Two sites share a closed-shell electron pair. The hopping $t$ varies while the self-consistent level splitting stays at $D$, so the orbital gap is $g=\sqrt{D^2+4t^2}$. $K$ is the interaction of the pair's transition density with itself, and $W$ is the on-site minus the intersite interaction. In each plain SCF cycle, a small density error along the transition density is multiplied by $-(\varepsilon-1)$, where $\varepsilon$ is the dielectric eigenvalue.

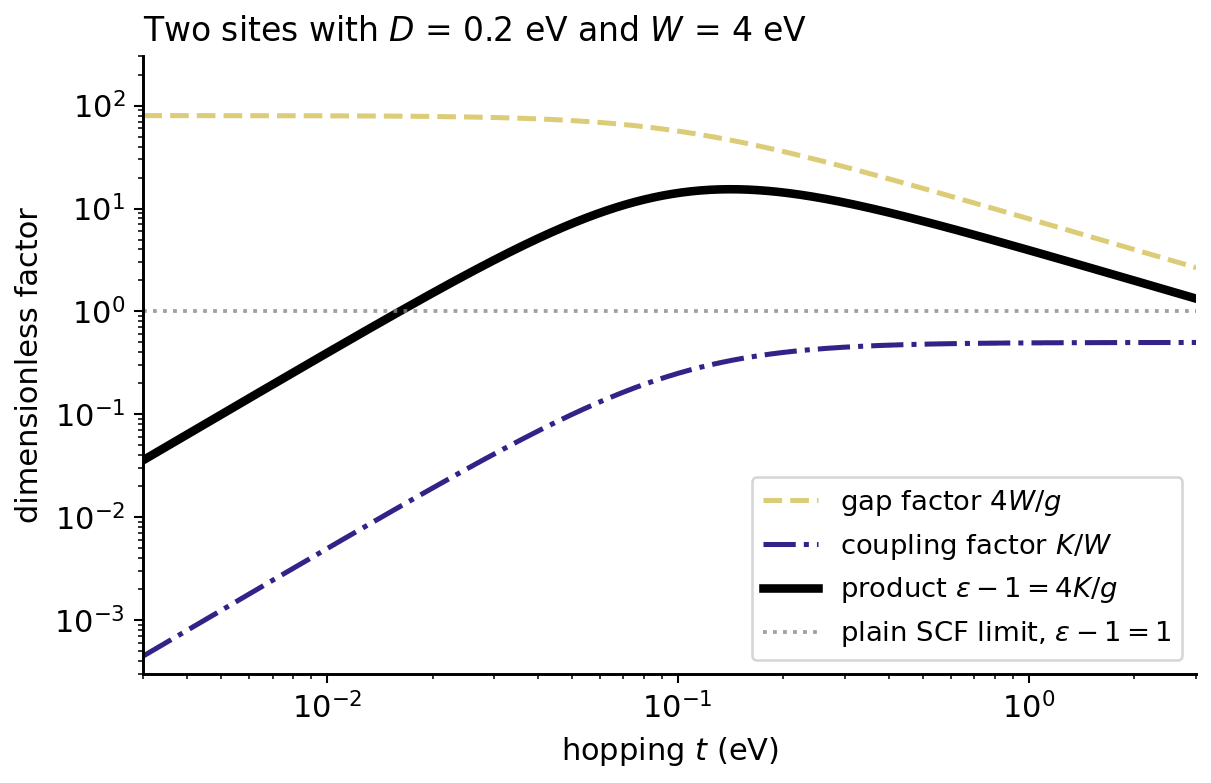

**Examiner:** Start at the left edge. What makes the black curve climb?

**Student:** The coupling. The yellow curve is flat there, while the blue one rises two decades for each decade in $t$. The transition density on each site has magnitude $t/g$ and enters $K$ twice, so $K/W=2t^2/g^2$. With $g\approx D$, that is a square law.

**Examiner:** And at the right edge?

**Student:** Blue has levelled off at one half: the orbitals are spread almost equally over both sites. Now $g\approx2t$, so yellow falls as $1/t$ and takes black with it.

**Examiner:** Find where black crosses the dotted line, and keep that hopping in mind. I now reduce $D$ from 0.2 to 0.05 eV, with $W$ unchanged. Where is the new crossing?

**Student:** The shape depends on $t/D$. Everything slides left by a factor of four, so the crossing hopping is divided by four.

**Examiner:** Does yellow only slide? Look at the height of its plateau.

**Student:** It stands at 80, which is $4W/D$. With the new $D$ it would be 320. So blue only slides, but yellow also rises by four, and black must do both.

**Examiner:** Then what has become of your old crossing point?

**Student:** It sits at a quarter of its old hopping, but at height 4, so plain iteration still fails there. I have to descend by another factor of four. On a slope of two, that costs a factor of two in $t$. The crossing hopping is divided by eight altogether, which gives about 0.002 eV.

**Examiner:** State the law.

**Student:** On the left branch $\varepsilon-1\approx 8Wt^2/D^3$, so the crossing scales as $D^{3/2}/\sqrt W$.

**Examiner:** Apply the same shift to the right branch.

**Student:** Left by four, up by four, on a slope of minus one: it lands on itself. There $\varepsilon-1\approx W/t$, and $D$ has dropped out. Continued beyond the frame, the branch meets the dotted line near $t=W=4$ eV, for either splitting.

**Examiner:** So what does the smaller splitting do to the range of hoppings where plain iteration fails?

**Student:** It extends the range at the weak-hopping end and leaves the other end almost where it was. The peak in between moves to a quarter of its hopping and becomes four times as high.